# Choosing the oxygen hopping for a van Hove point at 0.15 holes

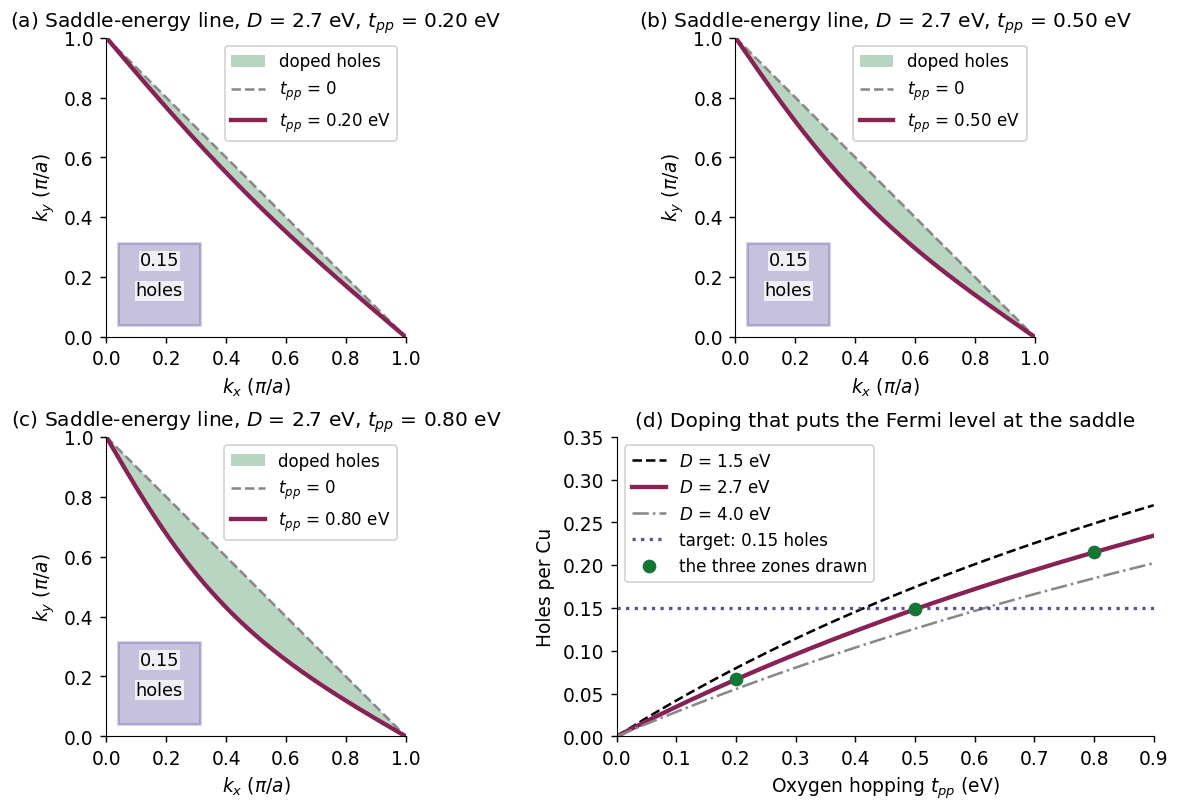

Suppose you want the Fermi level exactly at the saddle point of the copper-oxide band, where the density of states diverges, and you want it there at 0.15 holes per copper. Which oxygen-oxygen hopping $t_{pp}$ do you ask for?

What I'm showing is the non-interacting three-band model of a CuO₂ plane: one copper $d$ orbital and two oxygen $p$ orbitals, with the oxygen level a distance $D$ below copper. The copper-oxygen hopping stays at 1.41 eV throughout.

Start with the corners of panels (a) to (c), at $(1,0)$ and $(0,1)$. The red line is the contour at the saddle energy, and it never leaves those two points. There, one of the two oxygen orbitals has no coupling to copper or to the other oxygen, so $t_{pp}$ can't shift the saddle. Along the diagonal both oxygens take part, and $t_{pp}$ pushes the band up. States that sat at the saddle energy now lie above it, so the contour retreats towards the origin.

The electrons fill the region below the red line. The dashed line encloses half of the quadrant, which means one electron per copper. With $t_{pp}$ switched on, the half-filled Fermi line has a different shape, but it still encloses half of the quadrant. So read the green region for its size, not for which states you empty: with two spins, the hole count is twice its area. The lavender square is drawn to the same scale: its area is 0.075, so it stands for 0.15 holes.

Now do the matching by eye. In panel (c), follow the diagonal $k_x=k_y$ up from the origin. You meet the red line near 0.42, and the dashed line at 0.50. Treat the green sliver as a parabolic segment, two thirds of chord times depth:

$$2\times\tfrac{2}{3}\times\sqrt{2}\times(0.08\sqrt{2})\approx 0.21 \text{ holes.}$$

That is too many. Panel (a) is plainly too thin. Do the same sum for panel (b), then come over to panel (d) and see where the solid red curve meets the dotted line. That is your design value for $D=2.7$ eV.

How carefully must you hit it? The outer green points rise from about 0.07 to 0.215 holes over 0.6 eV, roughly 0.24 holes per eV. If you can tolerate an error of 0.01 holes, you need $t_{pp}$ to about 0.04 eV.

Your material may have another $D$. You don't need a new calculation, because the shape of the contour depends on a single ratio,

$$\frac{t_{pp}}{E_s+D},$$

where $E_s$ is the saddle energy measured from the copper level. The denominator is the height of the saddle above the oxygen level. Keep the ratio and you keep the whole contour, hence the doping.

For the three curves in panel (d), that height is:

| $D$ (eV) | $E_s+D$ (eV) |
|---|---|
| 1.5 | 3.67 |
| 2.7 | 4.48 |
| 4.0 | 5.46 |

So take the value you just read and multiply it by $5.46/4.48=1.22$. Look along the dotted line to the grey dash-dotted curve: the crossing is where the product says it should be. For the black dashed curve the factor is $3.67/4.48=0.82$.

Notice how weak a control $D$ is. From the first row to the last it grows by a factor of 2.7, yet the required hopping grows only by 1.5. The main reason is that $D$ is only part of the height: in the first row, $E_s$ supplies 2.17 of the 3.67 eV. Even with $E_s$ fixed there, the height would grow only by 1.7. The saddle also sinks by 0.71 eV, as copper and oxygen mix less, and that brings the factor down to 1.5.

So when you compare candidate compounds, work out $t_{pp}/(E_s+D)$ for each and choose the one closest to the ratio at your crossing. If a candidate's ratio is too large, its saddle waits at a higher doping than you wanted; lower $t_{pp}$ first, and use a larger $D$ for the fine adjustment. Interactions between the electrons are not in this band picture, so treat the result as a way to shortlist compounds before you test them.

Timing: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
